# Combination differences in an electronic band

## 1. Premises and conventions

A band consists of the lines joining one vibrational level of an upper electronic state (primes) to one of a lower state (double primes). Energies are divided by $hc$ and given in cm⁻¹. The molecule is an isolated diatomic in zero field.

1. The lower state is $^1\Sigma^+$ and the upper state is $^1\Sigma^+$ or $^1\Pi$. The axial orbital quantum number of the upper state is $\Lambda'=0$ or $1$, and its total angular momentum obeys $J'\ge\Lambda'$.
2. A level of parity $(-1)^J$ is called $e$, and one of parity $-(-1)^J$ is called $f$. A $^1\Sigma^+$ state has one $e$ level for each $J$. A $^1\Pi$ state has one $e$ and one $f$ level for each $J\ge1$.
3. Transitions are electric-dipole: $\Delta J=0,\pm1$, and the parity changes.
4. A line lies at the band origin $\nu_0$ plus the upper rotational term minus the lower one. The rotational terms are $F''(J)$ for the lower state, $F'(J)$ for the upper $e$ levels and $F'_f(J)$ for the upper $f$ levels.
5. Where constants are extracted, each term has the form

$$F(J)=By-Dy^2,\qquad y=J(J+1), \tag{1}$$

with rotational constant $B>0$ and centrifugal constant $D$. Any part independent of $J$, including the $-B'\Lambda'^2$ of a $\Pi$ state, is counted in $\nu_0$. The $f$ levels share $\nu_0$ and $D'$ with the $e$ levels but have their own constant $B'_f$, so the $\Lambda$-doubling is $(B'_f-B')y$.

"Rigid" means $D'=D''=0$. Abbreviations:

$$x=J+\tfrac12,\qquad a=B'+B'',\qquad b=B'-B'',\qquad d=D'-D''.$$

## 2. Branches

Lines are labelled by the lower quantum number $J$. The lower level has parity $(-1)^J$, so the upper level must have parity $-(-1)^J$. For $J'=J\pm1$ this equals $(-1)^{J'}$, an $e$ level. For $J'=J$ it equals $-(-1)^{J'}$, an $f$ level. Hence

$$R(J)=\nu_0+F'(J+1)-F''(J),\qquad J\ge0, \tag{2}$$

$$P(J)=\nu_0+F'(J-1)-F''(J),\qquad J\ge\Lambda'+1, \tag{3}$$

$$Q(J)=\nu_0+F'_f(J)-F''(J),\qquad J\ge1. \tag{4}$$

The $Q$ branch needs $f$ levels and therefore belongs to the $^1\Pi$ case. The $P$ and $R$ branches end on the same set of $e$ levels.

## 3. The differences

Define the interval between the two levels on either side of $J$:

$$\Delta_2F(J)=F(J+1)-F(J-1).$$

**Common lower level.** $R(J)$ and $P(J)$ both involve the lower level $J$. Subtracting (3) from (2) cancels $\nu_0$ and $F''(J)$:

$$R(J)-P(J)=F'(J+1)-F'(J-1)=\Delta_2F'(J). \tag{5}$$

**Common upper level.** By (2) and (3),

$$R(J-1)=\nu_0+F'(J)-F''(J-1),$$

$$P(J+1)=\nu_0+F'(J)-F''(J+1).$$

Subtraction cancels $\nu_0$ and $F'(J)$:

$$R(J-1)-P(J+1)=F''(J+1)-F''(J-1)=\Delta_2F''(J). \tag{6}$$

Equations (5) and (6) use premises 1–4 and hold for any dependence of the terms on $J$. Three consequences follow.

- Bands that share a lower vibrational level have the same differences (6). Bands that share an upper one have the same differences (5).
- An arbitrary displacement of an upper level moves both lines in (6) equally and leaves $\Delta_2F''$ unchanged.
- Neither difference contains $F'_f$. The upper constants obtained from (5) are those of the $e$ levels.

## 4. Constants from the differences

Let $y_+=(J+1)(J+2)$ and $y_-=(J-1)J$ be the values of $y$ at $J\pm1$. Expansion gives $y_\pm=y+1\pm2x$. With $y=x^2-\tfrac14$,

$$y_+-y_-=4x,\qquad y_++y_-=2(y+1)=2x^2+\tfrac32 .$$

The product of these is $y_+^2-y_-^2=8x^3+6x$. Insert (1) in the definition of $\Delta_2F$:

$$\Delta_2F=B(y_+-y_-)-D(y_+^2-y_-^2)=4Bx-D(8x^3+6x).$$

For either state, therefore,

$$\boxed{\Delta_2F(J)=(4B-6D)\left(J+\tfrac12\right)-8D\left(J+\tfrac12\right)^3} \tag{7}$$

Division by $4x$ gives a straight line in $x^2$:

$$G\equiv\frac{\Delta_2F}{4x}=B-\tfrac32D-2Dx^2 .$$

Its slope is $-2D$ and its intercept is $B-\tfrac32D$. Two points $(x_1,G_1)$ and $(x_2,G_2)$ determine both constants:

$$D=\frac{G_1-G_2}{2(x_2^2-x_1^2)},\qquad B=G_1+D\left(\tfrac32+2x_1^2\right). \tag{8}$$

## 5. Origin from the sums

The origin cancels in a difference but survives in a sum. From (2) and (3),

$$R(J-1)+P(J)=2\nu_0+[F'(J)+F'(J-1)]-[F''(J)+F''(J-1)].$$

Here $y+y_-=2J^2$ and $y^2+y_-^2=J^2[(J+1)^2+(J-1)^2]=2J^4+2J^2$. Thus

$$R(J-1)+P(J)=2\nu_0+2(b-d)J^2-2dJ^4. \tag{9}$$

For rigid rotors this becomes

$$\boxed{R(J-1)+P(J)=2\nu_0+2(B'-B'')J^2} \tag{10}$$

Against $J^2$ the sum is a straight line with intercept $2\nu_0$ and slope $2b$.

A second sum uses two lines of the same $J$:

$$R(J)+P(J)=2\nu_0+F'(J+1)+F'(J-1)-2F''(J).$$

Since $y_+^2+y_-^2=2(y+1)^2+8x^2=2y^2+12y+4$,

$$R(J)+P(J)=2(\nu_0+B'-2D')+2(b-6D')y-2dy^2. \tag{11}$$

For rigid rotors this is a straight line in $y$ with slope $2b$ and intercept $2(\nu_0+B')$. Taking $B'$ from (5) and (7) then gives $\nu_0$.

## 6. Identical nuclei of spin zero

Spin-zero nuclei are bosons with a single spin function, which is symmetric. The spatial wavefunction must therefore be even under their exchange. Exchange is the product of the parity operation and the inversion of the electrons through the molecular centre, which gives $+1$ for $g$ states and $-1$ for $u$ states. So $g$ levels must have positive parity and $u$ levels negative parity.

For a $^1\Pi_u$–$\,^1\Sigma_g^+$ band:

- the lower levels have even $J$;
- the upper $e$ levels have odd $J'$, and the upper $f$ levels have even $J'$;
- difference (5) exists for $J=2,4,\dots$ and difference (6) for $J=1,3,\dots$.

The argument of $\Delta_2F$ then names a missing level between two existing ones, and (7) holds unchanged. The sums (9) and (10) need lower levels $J-1$ and $J$, one of which is missing. The origin of such a band is found from (11).

## 7. Absolute numbering

Take rigid rotors with $b\ne0$. Suppose the lines are sorted into branches and ordered within each, so that one integer offset per branch is unknown. In a band with even $J$ the offsets are even.

Put $m=J+1$ for $R$ lines and $m=-J$ for $P$ lines. Both (2) and (3) become

$$\nu(m)=\nu_0+B'm(m+1)-B''m(m-1)=\nu_0+am+bm^2. \tag{12}$$

**Step 1: the differences relate the two offsets.** Let the lines with trial label $n$ be in truth $R(n+r)$ and $P(n+p)$. From (12), $\nu(m_1)-\nu(m_2)=(m_1-m_2)[a+b(m_1+m_2)]$. With $m_1=n+r+1$, $m_2=-(n+p)$ and $a+b=2B'$,

$$R(n+r)-P(n+p)=(2n+1+r+p)\,[2B'+b(r-p)].$$

By (7), a correct numbering gives a line of positive slope that vanishes at $n=-\tfrac12$. Imposing this forces $r+p=0$. One unknown remains: $s=r=-p$.

**Step 2: linearity does not determine $s$.** In both branches the true $m$ is now the trial value $\tilde m$ plus $s$. Substitution in (12) gives

$$\nu=\nu_0+s(a+bs)+(a+2bs)\,\tilde m+b\,\tilde m^2 .$$

This has the form (12) again, with apparent constants

$$\tilde\nu_0=\nu_0+s(a+bs),\qquad \tilde B'=B'+bs,\qquad \tilde B''=B''+bs. \tag{13}$$

The sums (10) and (11) are thus straight lines of slope $2b$ for every $s$, and they return $\tilde\nu_0$. One independent datum is needed. A value of $B''$ from another band fixes $s$ through (13). In a $^1\Pi$–$\,^1\Sigma^+$ band the $Q$ branch supplies the datum.

**Step 3: the $Q$ branch numbers itself.** By (4), $Q(J)=\nu_0+b_fJ(J+1)$, where $b_f=B'_f-B''$ is taken to be nonzero. Three lines spaced by two units of $J$ give

$$\delta_1=Q(J+2)-Q(J)=b_f(4J+6),$$

$$\delta_2=Q(J+4)-Q(J+2)=b_f(4J+14).$$

Solving,

$$b_f=\frac{\delta_2-\delta_1}{8},\qquad J=\frac{2\delta_1}{\delta_2-\delta_1}-\frac32,\qquad \nu_0=Q(J)-b_fJ(J+1). \tag{14}$$

**Step 4: the origins must agree.** By (13), $\tilde\nu_0=\nu_0$ requires $s=0$ or $s=-a/b$. The second root gives $\tilde B'=B'-a=-B''<0$ and is excluded by premise 5. The sum rule, matched to the $Q$-branch origin, therefore fixes the absolute numbering.

## 8. Illustration: a model C₂ Phillips band

Model the band as a $^1\Pi_u$–$\,^1\Sigma_g^+$ transition with two identical spin-zero nuclei. The following round parameters are assumed, and all results are those of the model:

- origin: $\nu_0$ = 8300 cm⁻¹;
- lower state: $B''$ = 1.8 cm⁻¹, $D''$ = 7 × 10⁻⁶ cm⁻¹;
- upper state: $B'$ = 1.6 cm⁻¹, $B'_f$ = 1.6002 cm⁻¹, $D'$ = 6 × 10⁻⁶ cm⁻¹.

Equations (1)–(4), rounded to 0.001 cm⁻¹, give the line list to be analysed.

| $J$ | $P(J)$ / cm⁻¹ | $Q(J)$ / cm⁻¹ | $R(J)$ / cm⁻¹ |
|---|---|---|---|
| 2 | 8292.400 | 8298.801 | 8308.399 |
| 4 | 8283.202 | 8296.004 | 8311.997 |
| 6 | 8272.407 | 8291.610 | 8313.994 |
| 8 | 8260.017 | 8285.620 | 8314.388 |
| 30 | 8019.513 | 8115.051 | 8213.350 |
| 32 | 7988.302 | 8090.126 | 8194.653 |

**Numbering.** Apply the rigid formulas to the first four rows. The first three $Q$ lines give $\delta_1$ = -2.797 cm⁻¹ and $\delta_2$ = -4.394 cm⁻¹. Equation (14) returns $J$ = 2.003, so the first line is $Q(2)$ and the origin is 8300.00 cm⁻¹.

For each trial shift, label $n$ pairs $R(n+s)$ with $P(n-s)$. The difference at $n=4$ gives $\tilde B'$. The sums at $n=4$ and $6$ give the slope and intercept of (11), and hence $\tilde\nu_0$. The last column is the prediction (13) from the assumed constants. Entries are in cm⁻¹.

| $s$ | $\tilde B'$ | $b$ | $\tilde\nu_0$ from the lines | $\tilde\nu_0$ from (13) |
|---|---|---|---|---|
| −2 | 2.000 | -0.200 | 8292.40 | 8292.40 |
| 0 | 1.600 | -0.200 | 8300.00 | 8300.00 |
| 2 | 1.200 | -0.200 | 8306.00 | 8306.00 |

The slopes agree to the digits shown. Comparison with the $Q$-branch origin selects $s=0$.

The plot below shows the apparent origin (13) as a continuous function of $s$ for the assumed $a$ = 3.4 cm⁻¹ and $b$ = -0.2 cm⁻¹, with the three values found from the lines as points. The parabola meets the $Q$-branch origin at $s=0$, and the neighbouring even shifts miss it by several cm⁻¹. The second crossing, at $s=-a/b$ = 17, is excluded because it gives $\tilde B'=-B''<0$.

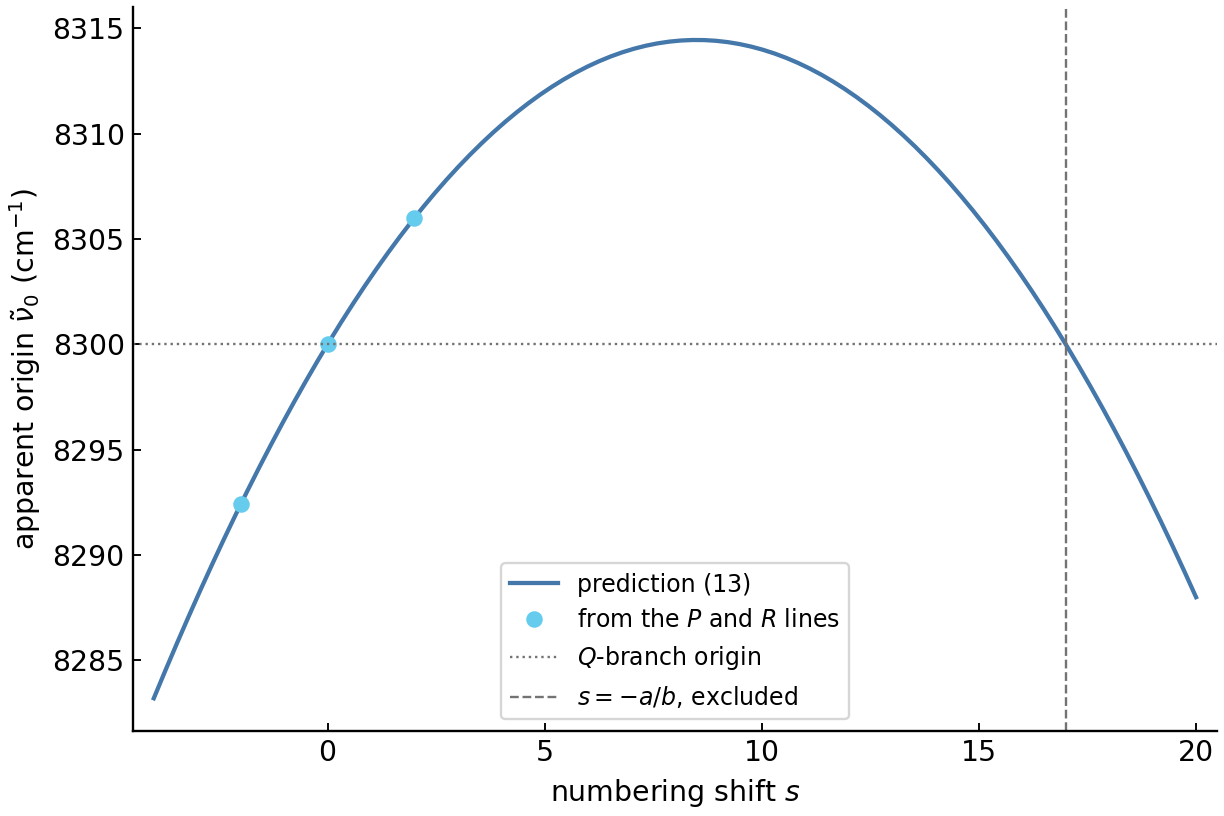

**Constants.** Form (5) and (6) at one low and one high $J$.

| Difference | Lines | $\Delta_2F$ / cm⁻¹ | $G$ / cm⁻¹ |
|---|---|---|---|
| $\Delta_2F'(6)$ | $R(6)-P(6)$ | 41.587 | 1.599500 |
| $\Delta_2F'(30)$ | $R(30)-P(30)$ | 193.837 | 1.588828 |
| $\Delta_2F''(7)$ | $R(6)-P(8)$ | 53.977 | 1.799233 |
| $\Delta_2F''(31)$ | $R(30)-P(32)$ | 225.048 | 1.786095 |

Equation (8) gives, for each state separately,

- upper $e$ levels: $B'$ = 1.60002 cm⁻¹, $D'$ = 6.01 × 10⁻⁶ cm⁻¹;
- lower state: $B''$ = 1.80003 cm⁻¹, $D''$ = 7.02 × 10⁻⁶ cm⁻¹.

**Origin.** With these constants and $R(6)+P(6)$ = 16586.401 cm⁻¹, the full equation (11) gives $\nu_0$ = 8300.001 cm⁻¹. Equations (8) and (11) are identities for terms of the form (1), so the remaining departures from the assumed values come from rounding the line positions.